# Attenuated two-electron integrals over Gaussians

## Conventions and result

This page uses atomic units: lengths in bohr, energies in hartree, Gaussian exponents in bohr$^{-2}$ and the range parameter $\omega>0$ in bohr$^{-1}$. The repulsion of two electrons at distance $r$ is split as

$$\frac1r=\frac{\operatorname{erf}(\omega r)}{r}+\frac{\operatorname{erfc}(\omega r)}{r},\qquad \operatorname{erf}(z)=\frac{2}{\sqrt\pi}\int_0^z e^{-y^2}dy, \tag{1}$$

with $\operatorname{erfc}=1-\operatorname{erf}$. The first term is the long-range kernel $v_\omega(r)$, which tends to $2\omega/\sqrt\pi$ as $r\to0$. The second is the short-range kernel. By a long-range-corrected hybrid we mean a functional that evaluates exchange from the orbitals with $v_\omega$ and takes the short-range exchange from a density functional. Its orbital part therefore needs two-electron integrals with $v_\omega$ in place of $1/r$.

A unit s Gaussian charge of exponent $p>0$ is

$$g_p(\mathbf r)=\left(\frac p\pi\right)^{3/2}e^{-pr^2},\qquad \int g_p\,d^3r=1 .$$

By the Gaussian product theorem, two s primitives with exponents $\alpha,\beta$ and centres $\mathbf A,\mathbf B$ multiply to a multiple of such a charge:

$$e^{-\alpha|\mathbf r-\mathbf A|^2}e^{-\beta|\mathbf r-\mathbf B|^2}=e^{-\alpha\beta|\mathbf A-\mathbf B|^2/p}\,e^{-p|\mathbf r-\mathbf P|^2}, \tag{2}$$

where $p=\alpha+\beta$ and $\mathbf P=(\alpha\mathbf A+\beta\mathbf B)/p$. The integral to be found is the energy of two unit charges centred at $\mathbf P$ and $\mathbf Q$,

$$I_\omega(R)=\iint g_p(\mathbf r_1-\mathbf P)\,v_\omega(|\mathbf r_1-\mathbf r_2|)\,g_q(\mathbf r_2-\mathbf Q)\,d^3r_1\,d^3r_2, \tag{3}$$

with $\mathbf R=\mathbf P-\mathbf Q$ and $R=|\mathbf R|$. We abbreviate

$$\rho=\frac{pq}{p+q},\qquad T=\rho R^2,\qquad s=\frac{\omega^2}{\omega^2+\rho},$$

so that $0<s<1$. The Boys functions are

$$F_m(T)=\int_0^1\tau^{2m}e^{-T\tau^2}d\tau,\qquad m=0,1,2,\dots,$$

and differentiation under the integral gives $F_m'=-F_{m+1}$. Their attenuated counterparts $G_m$ are defined, at fixed $p$, $q$ and $\omega$, by

$$I_\omega=2\sqrt{\frac\rho\pi}\;G_0(T),\qquad G_{m+1}=-\frac{dG_m}{dT}. \tag{4}$$

**Result.** The energy is

$$I_\omega(R)=\frac{\operatorname{erf}(\sqrt t\,R)}{R},\qquad \frac1t=\frac1p+\frac1q+\frac1{\omega^2}, \tag{5}$$

with the limiting value $2\sqrt{t/\pi}$ at $R=0$. Equivalently,

$$G_m(T)=s^{m+1/2}F_m(sT). \tag{6}$$

Route A reaches (5) first and deduces (6). Route B reaches (6) first and deduces (5).

## Route A: Poisson's equation and Fourier space

### A1. The integral is a convolution

Write $(f*h)(\mathbf r)=\int f(\mathbf r')h(\mathbf r-\mathbf r')\,d^3r'$. In (3), substitute $\mathbf r_1=\mathbf P-\mathbf a$ and $\mathbf r_2=\mathbf Q+\mathbf b$. The argument of the kernel becomes $|\mathbf R-\mathbf a-\mathbf b|$. Since $g_p$ is even,

$$I_\omega=(g_p*g_q*v_\omega)(\mathbf R).$$

### A2. The kernel is the potential of a third Gaussian

For a spherical function, $\nabla^2f=r^{-1}\,d^2(rf)/dr^2$. Applied to the kernel this gives

$$\nabla^2v_\omega=\frac1r\frac{d^2}{dr^2}\operatorname{erf}(\omega r)=-\frac{4\omega^3}{\sqrt\pi}e^{-\omega^2r^2}=-4\pi g_{\omega^2}(\mathbf r).$$

The kernel is a power series in $r^2$, so it is smooth at the origin and there is no point source there. The Coulomb potential $g_{\omega^2}*(1/r)$ obeys the same Poisson equation, and both functions vanish at infinity. Their difference is harmonic everywhere and vanishes at infinity, so it is zero by Liouville's theorem. Hence

$$I_\omega=\left(g_p*g_q*g_{\omega^2}*\frac1r\right)(\mathbf R). \tag{7}$$

### A3. Transform each factor

Our convention is $\hat f(\mathbf k)=\int f(\mathbf r)e^{-i\mathbf k\cdot\mathbf r}d^3r$, with the factor $(2\pi)^{-3}$ in the inverse transform. The one-dimensional Gaussian integral

$$\int_{-\infty}^{\infty}e^{-px^2-ikx}dx=\sqrt{\frac\pi p}\;e^{-k^2/4p}, \tag{8}$$

applied to each Cartesian direction, gives $\hat g_p=e^{-k^2/4p}$.

The function $1/r$ is not integrable over all space, so we replace it for the moment by $e^{-\mu r}/r$ with $\mu>0$. After the angular integration its transform is

$$\frac{4\pi}{k}\int_0^\infty e^{-\mu r}\sin kr\,dr=\frac{4\pi}{k^2+\mu^2}.$$

The convolution theorem turns (7) into a product of transforms. The three Gaussian factors combine into one,

$$e^{-k^2/4p}\,e^{-k^2/4q}\,e^{-k^2/4\omega^2}=e^{-k^2/4t},$$

and this step produces the sum of inverse exponents in (5).

Now invert the transform and let $\mu\to0$. In real space $e^{-\mu r}/r$ rises to $1/r$ and the Gaussians are positive, so monotone convergence restores $I_\omega$. In Fourier space the integrand is bounded in modulus by $4\pi e^{-k^2/4t}/k^2$, which is integrable in three dimensions, so dominated convergence applies. Therefore

$$I_\omega=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,e^{-k^2/4t}\,e^{i\mathbf k\cdot\mathbf R}. \tag{9}$$

### A4. Integrate over the wave vector

The integral of $e^{i\mathbf k\cdot\mathbf R}$ over directions is $4\pi\sin(kR)/(kR)$. The $k^2$ of the volume element cancels the $1/k^2$, which leaves

$$I_\omega=\frac{2}{\pi R}\,H(R),\qquad H(R)=\int_0^\infty e^{-k^2/4t}\,\frac{\sin kR}{k}\,dk .$$

The derivative of the integrand with respect to $R$ is bounded by the integrable function $e^{-k^2/4t}$, so we may differentiate under the integral. The result is half of an integral of the form (8):

$$H'(R)=\int_0^\infty e^{-k^2/4t}\cos kR\,dk=\sqrt{\pi t}\;e^{-tR^2}.$$

Since $H(0)=0$, integration gives $H(R)=(\pi/2)\operatorname{erf}(\sqrt t\,R)$. Multiplying by $2/(\pi R)$ yields (5).

### A5. Pass to the Boys functions

The substitution $y=\sqrt t\,R\,\tau$ in the definition of erf turns (5) into $I_\omega=2\sqrt{t/\pi}\,F_0(tR^2)$. Because $1/p+1/q=1/\rho$,

$$t=\frac{\rho\,\omega^2}{\rho+\omega^2}=s\rho,\qquad tR^2=sT .$$

Comparison with (4) gives $G_0=s^{1/2}F_0(sT)$. The factor $s$ does not depend on $R$. Each application of $-d/dT$ therefore raises the index of the Boys function by one and brings out one factor $s$ through the chain rule. After $m$ applications we have (6).

## Route B: a superposition of Gaussian kernels in real space

### B1. Resolve the kernel into Gaussians

The substitution $y=ur$ in the definition of erf gives

$$v_\omega(r)=\frac2{\sqrt\pi}\int_0^\omega e^{-u^2r^2}du. \tag{10}$$

Insert this in (3). The integrand is positive, so Tonelli's theorem allows the spatial integrals to be done first:

$$I_\omega=\frac2{\sqrt\pi}\int_0^\omega W(u)\,du .$$

Here $W(u)$ is the integral (3) with the kernel $e^{-u^2|\mathbf r_1-\mathbf r_2|^2}$ in place of $v_\omega$. Both charges and this kernel factorise in Cartesian coordinates, so $W=W_xW_yW_z$.

### B2. Do one Cartesian direction

Let $\xi_1=x_1-P_x$, $\xi_2=x_2-Q_x$ and $X=P_x-Q_x$. Then

$$W_x=\frac{\sqrt{pq}}{\pi}\iint e^{-p\xi_1^2-q\xi_2^2-u^2(\xi_1-\xi_2+X)^2}d\xi_1\,d\xi_2 .$$

Change to the difference $\eta=\xi_1-\xi_2$ and the weighted mean $\zeta=(p\xi_1+q\xi_2)/(p+q)$. The Jacobian is 1, and expansion of the squares shows that

$$p\xi_1^2+q\xi_2^2=(p+q)\zeta^2+\rho\eta^2 .$$

The kernel does not contain $\zeta$, so the integral over $\zeta$ gives $\sqrt{\pi/(p+q)}$ and

$$W_x=\sqrt{\frac\rho\pi}\int_{-\infty}^\infty e^{-\rho\eta^2-u^2(\eta+X)^2}d\eta .$$

From here on $p$ and $q$ enter through $\rho$. Complete the square in the exponent:

$$\rho\eta^2+u^2(\eta+X)^2=(\rho+u^2)\left(\eta+\frac{u^2X}{\rho+u^2}\right)^2+\frac{\rho u^2X^2}{\rho+u^2}.$$

The integral over $\eta$ contributes $\sqrt{\pi/(\rho+u^2)}$, so

$$W_x=\left(\frac{\rho}{\rho+u^2}\right)^{1/2}\exp\left(-\frac{\rho u^2X^2}{\rho+u^2}\right).$$

### B3. Integrate over the kernel exponent

In the product of the three directions, the squared components of $\mathbf R$ add up to $R^2$. With $T=\rho R^2$,

$$I_\omega=\frac2{\sqrt\pi}\int_0^\omega\left(\frac{\rho}{\rho+u^2}\right)^{3/2}\exp\left(-\frac{Tu^2}{\rho+u^2}\right)du. \tag{11}$$

Introduce the variable

$$\tau=\frac{u}{\sqrt{\rho+u^2}},\qquad d\tau=\frac{\rho\,du}{(\rho+u^2)^{3/2}} .$$

It increases from 0 to $\sqrt s$ as $u$ runs from 0 to $\omega$. The power in (11), taken together with $du$, equals $\sqrt\rho\,d\tau$, and the exponential becomes $e^{-T\tau^2}$. Thus

$$I_\omega=2\sqrt{\frac\rho\pi}\int_0^{\sqrt s}e^{-T\tau^2}d\tau. \tag{12}$$

### B4. Read off both forms

By (4), the integral in (12) is $G_0$. Its integrand is smooth and its limits are finite and independent of $T$, so we may differentiate under the integral $m$ times:

$$G_m(T)=\int_0^{\sqrt s}\tau^{2m}e^{-T\tau^2}d\tau. \tag{13}$$

Attenuation thus lowers the upper limit of the Boys integral from 1 to $\sqrt s$. The rescaling $\tau=\sqrt s\,\tau'$ restores the limit 1. It brings out $s^m$ from the power and $s^{1/2}$ from the differential, and it replaces $T$ by $sT$ in the exponent. This is (6).

For $R>0$, put $y=\sqrt T\,\tau$ in (12) instead. The result is $I_\omega=\operatorname{erf}(\sqrt{s\rho}\,R)/R$. Finally,

$$\frac1{s\rho}=\frac{\omega^2+\rho}{\omega^2\rho}=\frac1p+\frac1q+\frac1{\omega^2},$$

which is (5).

## What each route assumes

### Shared premises

Both routes take spherical charges of unit norm with real positive exponents, placed in unbounded three-dimensional space. Both take $\omega$ to be a positive constant, so that the kernel is a function of $|\mathbf r_1-\mathbf r_2|$. Both use the definition of erf and the one-dimensional Gaussian integral. Neither expands in a small parameter, so (5) and (6) hold for all $p,q,\omega>0$ and all $R\ge0$.

### Premises of route A

- **Translation invariance.** It makes (3) a convolution, which the Fourier transform turns into a product.
- **Poisson's equation with decay at infinity.** The boundary condition excludes an added harmonic function and so identifies $v_\omega$ with the potential of $g_{\omega^2}$.
- **An integrable singularity at $k=0$.** The three-dimensional volume element cancels $1/k^2$, which permits the limit $\mu\to0$.

Route A does not use the superposition (10). Its premises also give a statement about whole densities. Let $n$ be a nonzero real linear combination of finitely many Gaussian charges. A shift to $\mathbf P$ multiplies a transform by $e^{-i\mathbf k\cdot\mathbf P}$, so summing (9) over all pairs gives the interaction of $n$ with itself:

$$(n|n)_\omega=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,e^{-k^2/4\omega^2}\,|\hat n(\mathbf k)|^2. \tag{14}$$

The factor $e^{-k^2/4\omega^2}$ lies between 0 and 1 and grows with $\omega$. Hence $(n|n)_\omega$ is positive, increases with $\omega$ and stays below its Coulomb value, even when $n$ changes sign.

### Premises of route B

- **A kernel built from Gaussians.** The weight in (10) is positive, which justifies the change in the order of integration.
- **Cartesian factorisation.** It reduces a six-dimensional integral to three two-dimensional ones.
- **A constant weight and three directions.** Three factors $W_x,W_y,W_z$ give the power $3/2$ that matches $d\tau/du$. With a constant weight, no further function of $\tau$ remains in (12).

Route B uses neither a Fourier transform nor Poisson's equation. Its steps hold for any interval of $u$. The short-range kernel is (10) with $u$ running from $\omega$ to $\infty$, which maps to $\sqrt s\le\tau<1$. Its auxiliary functions are therefore

$$G_m^{\rm SR}(T)=\int_{\sqrt s}^1\tau^{2m}e^{-T\tau^2}d\tau=F_m(T)-s^{m+1/2}F_m(sT).$$

This integral is positive, and $F_m$ decreases with its argument. Together these facts give

$$s^{m+1/2}F_m(T)\le G_m(T)<F_m(T), \tag{15}$$

with equality on the left at $T=0$.

## Limits and higher angular momentum

As $\omega\to\infty$, $s\to1$ and $t\to\rho$, so $G_m\to F_m$ and we recover the Coulomb energy $I_\infty=\operatorname{erf}(\sqrt\rho\,R)/R$. As $p,q\to\infty$, $t\to\omega^2$ and the energy becomes the kernel $v_\omega(R)$ of two point charges. For $\omega^2\ll\rho$ and $\omega R\ll1$, expansion of (5) gives

$$I_\omega=\frac{2\omega}{\sqrt\pi}\left[1-\omega^2\left(\frac1{2\rho}+\frac{R^2}{3}\right)+O(\omega^4)\right].$$

By (2), the product of two Cartesian Gaussians of any angular momentum is a polynomial times $g_p(\mathbf r-\mathbf P)$. Derivatives of $g_p$ with respect to $\mathbf P$ generate Hermite polynomials of every degree. The product is therefore a finite sum of such derivatives, with coefficients that do not depend on the kernel. The corresponding integrals are derivatives of (4), obtained by repeated use of

$$\frac{\partial G_m}{\partial P_x}=-\frac{\partial G_m}{\partial Q_x}=-2\rho X\,G_{m+1}.$$

For example,

$$\frac{\partial^2I_\omega}{\partial P_x\,\partial Q_x}=2\sqrt{\frac\rho\pi}\,\left(2\rho\,G_1-4\rho^2X^2G_2\right).$$

The $F_m$ obey the same differentiation rule. A Coulomb formula derived from that rule thus becomes the long-range formula when each $F_m$ is replaced by $G_m$ and $\rho$ is left unchanged in the prefactors. The recursion in $m$ does change: integration of (13) by parts gives

$$(2m+1)\,G_m=2T\,G_{m+1}+s^{m+1/2}e^{-sT},$$

whose last term reduces to the Coulomb term $e^{-T}$ at $s=1$.

## Worked example: H₂ in a minimal basis

Place the nuclei at $\mathbf A$ and $\mathbf B$, a distance $R_0$ = 1.4 bohr apart. Each carries one normalised s Gaussian, such as $\phi_A=(2\alpha/\pi)^{3/4}e^{-\alpha|\mathbf r-\mathbf A|^2}$. We assume the exponent $\alpha$ = 0.4 bohr$^{-2}$ and the range parameter $\omega$ = 0.5 bohr$^{-1}$. All numbers below belong to this model.

With $\mathbf M$ the bond midpoint, (2) gives

$$\phi_A^2=g_{2\alpha}(\mathbf r-\mathbf A),\qquad \phi_A\phi_B=S\,g_{2\alpha}(\mathbf r-\mathbf M),\qquad S=e^{-\alpha R_0^2/2}.$$

The overlap is $S$ = 0.6757. Every charge has exponent $p=q=2\alpha$, so $\rho=\alpha$, $s$ = 0.3846 and $t$ = 0.1538 bohr$^{-2}$.

We write $(ij|kl)$ for the interaction of the charge $\phi_i\phi_j$ with the charge $\phi_k\phi_l$. Symmetry leaves four distinct integrals, listed in hartree. The distance in (5) is that between the charge centres, here $0$, $R_0/2$ or $R_0$.

| Integral | Formula | Coulomb | Long range | Short range | Long-range share |
|---|---|---|---|---|---|
| $(AA\vert AA)$ | $I(0)$ | 0.7136 | 0.4426 | 0.2711 | 0.620 |
| $(AB\vert AB)$ | $S^2I(0)$ | 0.3258 | 0.2021 | 0.1238 | 0.620 |
| $(AA\vert AB)$ | $S\,I(R_0/2)$ | 0.4525 | 0.2917 | 0.1608 | 0.645 |
| $(AA\vert BB)$ | $I(R_0)$ | 0.5639 | 0.4019 | 0.1621 | 0.713 |

The two integrals between concentric charges have the share $\sqrt s$, the lower bound in (15). The share is larger at $R_0/2$ and larger again at $R_0$.

The short-range part dies out within a few bohr, and the long-range energy $I_\omega$ then merges with the Coulomb energy $I_\infty$ in a common $1/R$ tail. The curves follow from (5) as functions of $R$, with $p=q$ = 0.800 bohr$^{-2}$ and $\omega$ = 0.5 bohr$^{-1}$ held fixed. At small $R$, $I_\omega$ lies visibly below the kernel $v_\omega(R)$ of two point charges, because the finite width of the charges makes $t$ smaller than $\omega^2$.

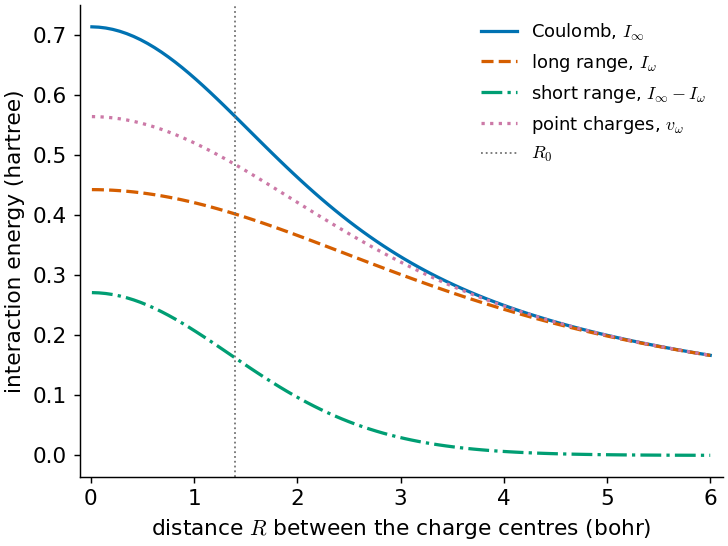

Put both electrons in the orbital $\sigma=(\phi_A+\phi_B)/\sqrt{2(1+S)}$. In this basis it is fixed by even parity and normalisation, so it does not depend on $\omega$. Its density consists of three Gaussian charges:

$$\sigma^2=\frac{g_{2\alpha}(\mathbf r-\mathbf A)+g_{2\alpha}(\mathbf r-\mathbf B)+2S\,g_{2\alpha}(\mathbf r-\mathbf M)}{2(1+S)}.$$

Summing over all pairs of charges gives $J_\omega=(\sigma^2|\sigma^2)_\omega$:

$$J_\omega=\frac{(1+2S^2)\,I_\omega(0)+4S\,I_\omega(R_0/2)+I_\omega(R_0)}{2(1+S)^2}. \tag{16}$$

With (5) this is 0.430100 hartree. Each route also gives $J_\omega$ without an error function. For route A, take the bond along $z$ and the origin at $\mathbf M$, so that $\sigma^2$ has the transform $e^{-k^2/8\alpha}\,[\cos(k_zR_0/2)+S]/(1+S)$. Quadrature of (14) then gives 0.430100 hartree. For route B, quadrature of (11) for the three terms of (16) gives 0.430100 hartree.

The exchange energy of a closed-shell determinant is $-\sum_{ij}(ij|ji)$, summed over occupied spatial orbitals. With one such orbital, the full exchange energy is $-J_\infty$ = −0.6658 hartree and its long-range part is $-J_\omega$. For a range of $\omega$:

| $\omega$ (bohr$^{-1}$) | $\sqrt s$ | $J_\omega$ (hartree) | $J_\omega/J_\infty$ |
|---|---|---|---|
| 0.1 | 0.156 | 0.111 | 0.167 |
| 0.25 | 0.368 | 0.260 | 0.390 |
| 0.5 | 0.620 | 0.430 | 0.646 |
| 1 | 0.845 | 0.573 | 0.861 |
| 2 | 0.953 | 0.638 | 0.959 |

The increase of $J_\omega$ with $\omega$ follows from (14). The share lies between $\sqrt s$ and 1 because each term of (16) obeys (15) and has a positive coefficient.

The Hartree energy of the density $2\sigma^2$ is $2J_\infty$, whereas the repulsion of the two electrons in the determinant is $J_\infty$. The excess $J_\infty$ is self-interaction. At $\omega$ = 0.5 bohr$^{-1}$, long-range orbital exchange cancels 64.6 % of it. To cancel the remainder in this model, the short-range exchange functional has to supply $-(J_\infty-J_\omega)$ = −0.2357 hartree.